# The variance rule for depth of focus: limits and scaling

## Premises and scales

**On the pinhole image.** The pinhole is a point source on the axis, the light has one wavelength $\lambda$, and the field is scalar. The lens has no aberrations and the image lies in air. The field near focus is taken as a sum of plane waves with $\sin\theta=\mathrm{NA}\,\rho$, where $\rho$ is the pupil radius normalised to 1. Equal steps of $t=\rho^2$ are equal pupil areas.

The filter $T(t)$ is the amplitude of these waves per unit $t$, with any geometrical factor included. It is real, piecewise continuous and passive, $|T|\le1$. With the phase of the axial wave removed, the field on the axis at defocus $z$ is

$$A=\int_0^1T(t)\exp\left[-\frac{2\pi i z}{\lambda}\left(1-\sqrt{1-\mathrm{NA}^2t}\right)\right]dt .\tag{1}$$

The mean $M_0=\int_0^1T\,dt$ is taken to be nonzero. The focal intensity relative to a clear pupil is $S=M_0^2$.

**On dimensions.** Equation (1) contains two lengths, so $F=I(z)/I(0)=|A|^2/M_0^2$ depends on $z/\lambda$, on NA and on the shape of $T$. Write the phase as $-u\,\tau(t)$, with

$$u=\frac{\pi\,\mathrm{NA}^2z}{\lambda},\qquad \tau=\frac{2\left(1-\sqrt{1-\mathrm{NA}^2t}\right)}{\mathrm{NA}^2}=t+\frac{\mathrm{NA}^2}{4}t^2+\frac{\mathrm{NA}^4}{8}t^3+\dots$$

The paraxial premise $\tau=t$ is used up to the last section. It merges $z/\lambda$ and NA into $u$, so each depth is a pure number times

$$z_0=\frac{\lambda}{\pi\,\mathrm{NA}^2}.$$

In a medium of index $n$, the replacements $\lambda\to\lambda/n$ and $\mathrm{NA}\to\mathrm{NA}/n$ multiply $z_0$ by $n$. For $\lambda$ = 405 nm and NA = 0.40 in air, $z_0$ = 806 nm.

**On the meaning of depth.** Let $u_\varepsilon$ be the smallest positive $u$ at which $F=1-\varepsilon$. The half-depth of focus is $z_\varepsilon=z_0u_\varepsilon$. The numbers below use the tolerance $\varepsilon$ = 0.2.

## The rule

**On why a variance appears.** Define $\langle f\rangle=M_0^{-1}\int_0^1Tf\,dt$, a normalised average whose weight may change sign. Let $\mu_k=\langle(t-\langle t\rangle)^k\rangle$ and $V=\mu_2=\langle t^2\rangle-\langle t\rangle^2$. Since $T$ is real, $F$ is a double average over two pupil points:

$$F=\langle\langle\cos u(t-t')\rangle\rangle .$$

It is therefore even in $u$. Expanding the cosine, with $\langle\langle(t-t')^2\rangle\rangle=2\mu_2$ and $\langle\langle(t-t')^4\rangle\rangle=2\mu_4+6\mu_2^2$, gives

$$F=1-Vu^2+Cu^4+O(u^6),\qquad C=\frac{\mu_4+3\mu_2^2}{12}.\tag{2}$$

For $V>0$ and small $\varepsilon$, inversion yields

$$u_\varepsilon=\sqrt{\frac{\varepsilon}{V}}\left[1+\frac{C}{V^2}\,\frac{\varepsilon}{2}+O(\varepsilon^2)\right].$$

**On the clear pupil.** With $\operatorname{sinc}x=(\sin x)/x$, the filter $T=1$ has $F=\operatorname{sinc}^2(u/2)$, $V=1/12$ and $C=1/360$. Its value of $u_\varepsilon$, written $u_c$, is $\sqrt{12\varepsilon}\,[1+\varepsilon/5+O(\varepsilon^2)]$. The leading term gives a half-depth of 1.248 µm, the corrected form 1.298 µm, and the root of the full profile 1.304 µm.

**On why a sign change is needed.** Suppose $0\le T\le1$, and extend $T$ by zero outside the pupil. Let $\chi$ equal 1 on an interval of length $M_0$ centred on $\langle t\rangle$, and 0 elsewhere. Then

$$(T-\chi)\left[(t-\langle t\rangle)^2-M_0^2/4\right]\ge0$$

at each $t$, because the two factors are both nonpositive inside the interval and both nonnegative outside. Integrating, with $\int(T-\chi)\,dt=0$, gives $M_0V\ge M_0^3/12$, or

$$V\ge S/12 .$$

An overall sign of $T$ changes neither side. A filter of one sign thus cannot reach $V=0$ with light at the focus: $V=0$ requires regions of opposite sign. A clear annulus of width $d$ in $t$ attains the bound, with $S=d^2$, $V=d^2/12$ and $u_\varepsilon=u_c/d$.

## The width of the middle zone

**On the three-zone family.** Put $s=t-1/2$. Take $T=-a$ for $|s|<w/2$ and $T=1$ in the two remaining zones, which have equal areas. Here $a>0$ and $0<w<1$, and we write $b=1+a$. For $a>1$, passivity requires dividing $T$ by $a$. This leaves $F$ and the moments unchanged, so we keep the undivided $T$ and use $S=M_0^2/\max(1,a)^2$.

The filter is a clear pupil minus $b$ times an annulus. Apart from the factor $e^{-iu/2}$,

$$A=\frac{2}{u}\left[\sin\frac u2-b\sin\frac{wu}{2}\right],\qquad M_0=1-bw.\tag{3}$$

The odd central moments vanish by symmetry, and the even ones are

$$\mu_{2k}=\frac{1-bw^{2k+1}}{4^k(2k+1)(1-bw)},\qquad V=\frac{1-bw^3}{12(1-bw)}.\tag{4}$$

**On the two ends.** Expansion of (4) at fixed $a$ gives

$$V=\frac{1}{12}\left[1+bw+O(w^2)\right],\qquad V=\frac{1}{12}\left[1-\frac{2b}{a}(1-w)+O\big((1-w)^2\big)\right].$$

A narrow negative zone raises $V$ and sharpens the axial peak: it removes weight at the centroid, which lowers $M_0$ at order $w$ and the second-moment integral at order $w^3$. At the other end the negative zone dominates. The thin positive zones then subtract weight far from the centroid, and $V$ falls.

**On the crossovers between them.** The denominator of $V$ vanishes at $w=1/b$ and its numerator at the larger width $w_0=b^{-1/3}$.

| Width | Variance | Axial intensity at $z=0$ |
|---|---|---|
| $0<w<1/b$ | $V>1/12$ | maximum, sharper than for a clear pupil |
| $w=1/b$ | undefined | zero |
| $1/b<w<w_0$ | $V<0$ | local minimum |
| $w=w_0$ | $V=0$ | flat maximum |
| $w_0<w<1$ | $0<V<1/12$ | maximum, blunter than for a clear pupil |

The pole comes from the normalisation. At $w=1/b$, equation (3) gives the finite amplitude $A=-(1-b^{-2})u^2/24+O(u^4)$.

For the setting we take an assumed model filter with $a$ = 1, a pure phase filter. Its focus is dark at $w$ = 0.50 and flat at $w_0$ = 0.794. The flat design has zone boundaries at $\rho=\sqrt{(1\mp w_0)/2}$, that is 0.321 and 0.947, and $S$ = 0.345.

## Small and large defocus

**On what replaces the quadratic term.** At $w=w_0$ we have $b=w_0^{-3}$, and (3) becomes

$$\frac{A}{M_0}=\frac{\operatorname{sinc}(w_0u/2)-w_0^2\operatorname{sinc}(u/2)}{1-w_0^2}.\tag{5}$$

Equation (4) gives $\mu_4=-w_0^2/80$ and $\mu_6=-w_0^2(1+w_0^2)/448$. Squaring the series $1+\mu_4u^4/24-\mu_6u^6/720+\dots$ yields

$$F=1-\frac{w_0^2u^4}{960}\left[1-\frac{1+w_0^2}{168}u^2+O(u^4)\right].$$

The quartic term is negative, so the flat point is a maximum. Inversion gives

$$u_\varepsilon=u_0\left[1+\frac{1+w_0^2}{672}u_0^2+O(u_0^4)\right],\qquad u_0=\left(\frac{960\,\varepsilon}{w_0^2}\right)^{1/4}.\tag{6}$$

The depth now scales as $\varepsilon^{1/4}$ instead of $\varepsilon^{1/2}$. The gain over a clear pupil therefore grows as $\varepsilon^{-1/4}$ when the tolerance is tightened.

For the model filter, the leading term gives a half-depth of 3.37 µm and the corrected form 3.51 µm. The root of the full profile is 3.58 µm, or 2.75 times the clear value. A clear annulus with the same $S$ reaches the smaller half-depth of 2.22 µm.

What does a vanishing variance do to the whole axial profile? The plot shows $F$ against defocus for the flat design with $a$ = 1, for a clear annulus with the same $S$ = 0.345 and for the clear pupil, all at $\lambda$ = 405 nm and NA = 0.40. The two clear apertures fall quadratically from the focus, whereas the flat design holds a plateau and reaches $1-\varepsilon$ only at 3.58 µm, but has a much higher side lobe farther out.

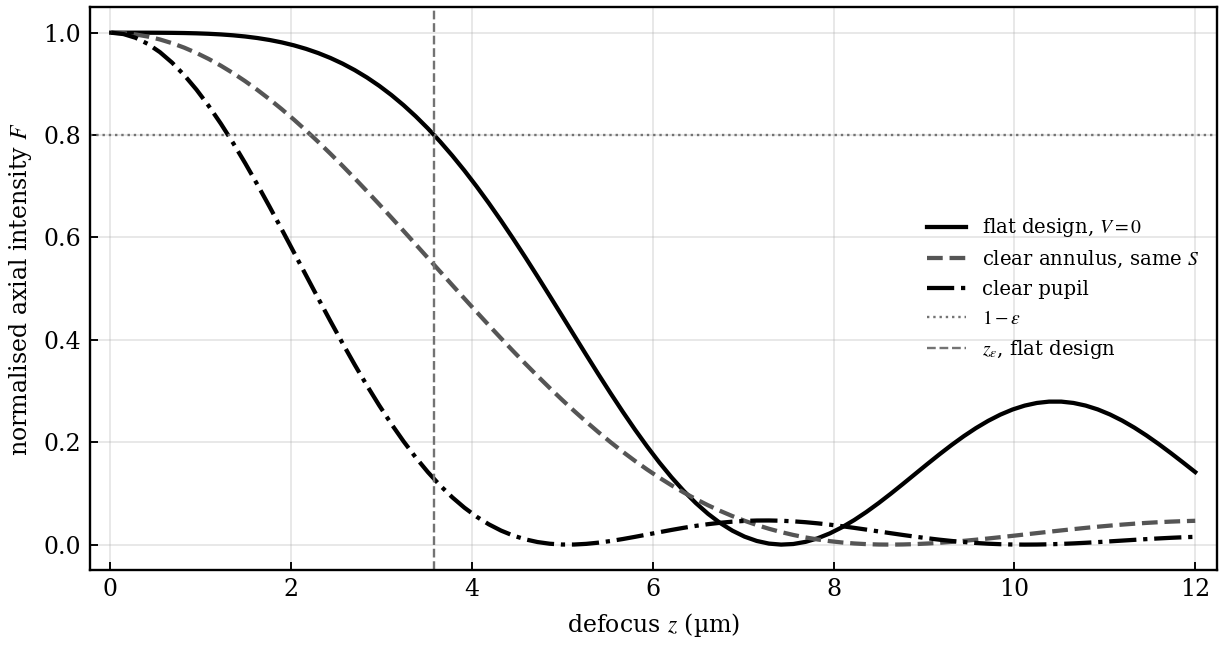

**On the far field.** Each step of $T$ contributes a wave of amplitude proportional to $1/u$ in (3). Average $u^2A^2$ over a range long compared with the beat period $4\pi/(1-w)$ and with $2\pi/w$. The cross term drops out and the mean is $2(1+b^2)$, so the mean tail is

$$\bar F=\frac{2(1+b^2)}{M_0^2u^2},$$

against $2/u^2$ for a clear pupil. For the model filter the normalised tail is 14.5 times as high. We place the crossover from plateau to tail where $\bar F=1$, at $z$ = 4.34 µm.

**On the price of depth.** For a passive filter, Parseval's theorem gives $\int_{-\infty}^{\infty}|A|^2du=2\pi\int_0^1T^2dt\le2\pi$. The interval $|u|<u_\varepsilon$ contributes at least $2u_\varepsilon(1-\varepsilon)S$, hence

$$S\,u_\varepsilon\le\frac{\pi}{1-\varepsilon}.$$

Even at $V=0$, a given focal intensity allows a finite depth. The model filter has $Su_\varepsilon$ = 1.53, against the bound 3.93.

## The amplitude of the middle zone

**On small $a$.** Keep $V=0$ by setting $w=w_0$, so that $|M_0|=b^{2/3}-1$. Then

$$w_0=1-\frac a3+O(a^2),\qquad S=\frac{4a^2}{9}\left[1-\frac a3+O(a^2)\right].$$

The positive zones shrink to thin rims, and (5) tends to $(3/u)\sin(u/2)-\tfrac12\cos(u/2)$. The half-depth tends to a finite value, 3.19 µm in the setting, while the focal intensity vanishes as $a^2$.

**On large $a$.** Now $w_0=a^{-1/3}[1-1/(3a)+\dots]$, and

$$S=\frac{w_0^2(1-w_0^2)^2}{(1-w_0^3)^2}=w_0^2\left[1-2w_0^2+O(w_0^3)\right].$$

At fixed $w_0u$, equation (5) becomes $(1+w_0^2)\operatorname{sinc}(w_0u/2)+O(w_0^3)$. To leading order this is the profile of an annulus of width $w_0$. Linearising about its tolerance point gives

$$u_\varepsilon=\frac{u_c}{w_0}\left[1+\frac{w_0^2}{1-(u_c/2)\cot(u_c/2)}+O(w_0^3)\right].\tag{7}$$

At fixed tolerance the depth grows as $a^{1/3}$, whereas $u_0$ grows as $a^{1/6}$. The limits of small $\varepsilon$ and large $a$ therefore do not commute.

**On the two crossovers in $a$.** For $a\le1$, $\sqrt S=b^{2/3}-1$ rises with $a$. For $a\ge1$, $\sqrt S=(b^{2/3}-1)/a$ is a chord slope of a concave function and falls. The brightest flat filter of this family is thus the phase filter $a=1$.

The depth law changes where the leading terms of (6) and (7) meet. With $u_c\approx\sqrt{12\varepsilon}$ this is at $w_0^2=3\varepsilon/20$, or $a$ = 191 for our tolerance. The table compares both leading terms with the root obtained from (5).

| $a$ | $w_0$ | $S$ | $z_0u_0$ (µm) | $z_0u_c/w_0$ (µm) | $z_\varepsilon$ (µm) |
|---|---|---|---|---|---|
| 0.1 | 0.969 | 0.00430 | 3.05 | 1.35 | 3.24 |
| 1 | 0.794 | 0.345 | 3.37 | 1.64 | 3.58 |
| 10 | 0.450 | 0.156 | 4.47 | 2.90 | 4.84 |
| 1000 | 0.100 | 0.00981 | 9.49 | 13.0 | 13.5 |

## How small the variance must be

**On the crossover from quadratic to quartic.** Take $\varepsilon$ small and $w$ near $w_0$, so that $C$ keeps its flat value to leading order. The tolerance condition is $Vu^2+\varepsilon(u/u_0)^4=\varepsilon$, with the solution

$$\left(\frac{u_\varepsilon}{u_0}\right)^2=\sqrt{1+q^2}-q,\qquad q=\frac{1}{2}\,\frac{V}{V_\times},\qquad V_\times=\frac{\varepsilon}{u_0^2}=w_0\sqrt{\frac{\varepsilon}{960}}.$$

For $|V|\ll V_\times$ this gives $u_\varepsilon\approx u_0[1-(V/V_\times)/4]$. For $V\gg V_\times$ it gives $u_\varepsilon\approx\sqrt{\varepsilon/V}\,[1-(V_\times/V)^2/2]$, the quadratic law again.

Differentiating (4) gives $dV/dw=w_0/[4(1-w_0^2)]$ at $w_0$. The crossover therefore corresponds to a width error

$$\delta w_\times=4(1-w_0^2)\sqrt{\varepsilon/960}.$$

For the model filter these leading-order scales are $V_\times$ = 0.0115 and $\delta w_\times$ = 0.0214.

**On overshooting.** For small negative $V$, the profile $1+|V|u^2-w_0^2u^4/960$ has two maxima, at $u^2=480|V|/w_0^2$. They exceed the central value by $240(V/w_0)^2$. The focus thus splits by a distance proportional to the square root of the width error, while the dip between the peaks is quadratic in that error.

## The aperture

**On small NA.** Restore the full $\tau(t)$, with the field still scalar and the weight $T$ fixed. The derivation of (2) holds with $\tau$ in place of $t$, so the curvature is set by $V_\tau=\langle\tau^2\rangle-\langle\tau\rangle^2$. About the middle of the pupil, $\tau=\text{const}+\tau_1s+\tau_2s^2+\tau_3s^3+\dots$, where

$$\tau_1=\left(1-\mathrm{NA}^2/2\right)^{-1/2},\qquad \tau_2=\frac{\mathrm{NA}^2}{4}+O(\mathrm{NA}^4),\qquad \tau_3=\frac{\mathrm{NA}^4}{8}+O(\mathrm{NA}^6).$$

For a filter even in $s$, the $\tau_2$ term adds at first order an imaginary part to a real amplitude, which changes $F$ at order $\mathrm{NA}^4$. The effect at order $\mathrm{NA}^2$ is the rescaling $u\to\tau_1u$, which multiplies the depth by $1-\mathrm{NA}^2/4$. The half-depth of the model filter becomes 3.44 µm. At that defocus, equation (1) gives $F$ = 0.7995, against the target 0.8000.

For the flat design $\langle s\rangle=\langle s^2\rangle=\langle s^3\rangle=0$, so the residual variance begins one order later:

$$V_\tau=(\tau_2^2+2\tau_1\tau_3)\,\mu_4+O(\mathrm{NA}^6)=-\frac{w_0^2\,\mathrm{NA}^4}{256}+O(\mathrm{NA}^6).$$

**On large NA.** With $m=\langle\sqrt{1-\mathrm{NA}^2t}\rangle$ and $\langle t\rangle=1/2$, the unexpanded variance is

$$V_\tau=\frac{4}{\mathrm{NA}^4}\left(1-\frac{\mathrm{NA}^2}{2}-m^2\right).$$

As $\mathrm{NA}\to1$ it tends to $2-4m^2$, which is −0.0607 for the model filter, so the focus of this scalar model is split. 

At NA = 0.40 the leading term of $V_\tau$ is −6.30 × 10⁻⁵ and the unexpanded value is −8.13 × 10⁻⁵. Its magnitude is below one hundredth of $V_\times$, so the paraxial flat design stays in the quartic regime at the chosen tolerance.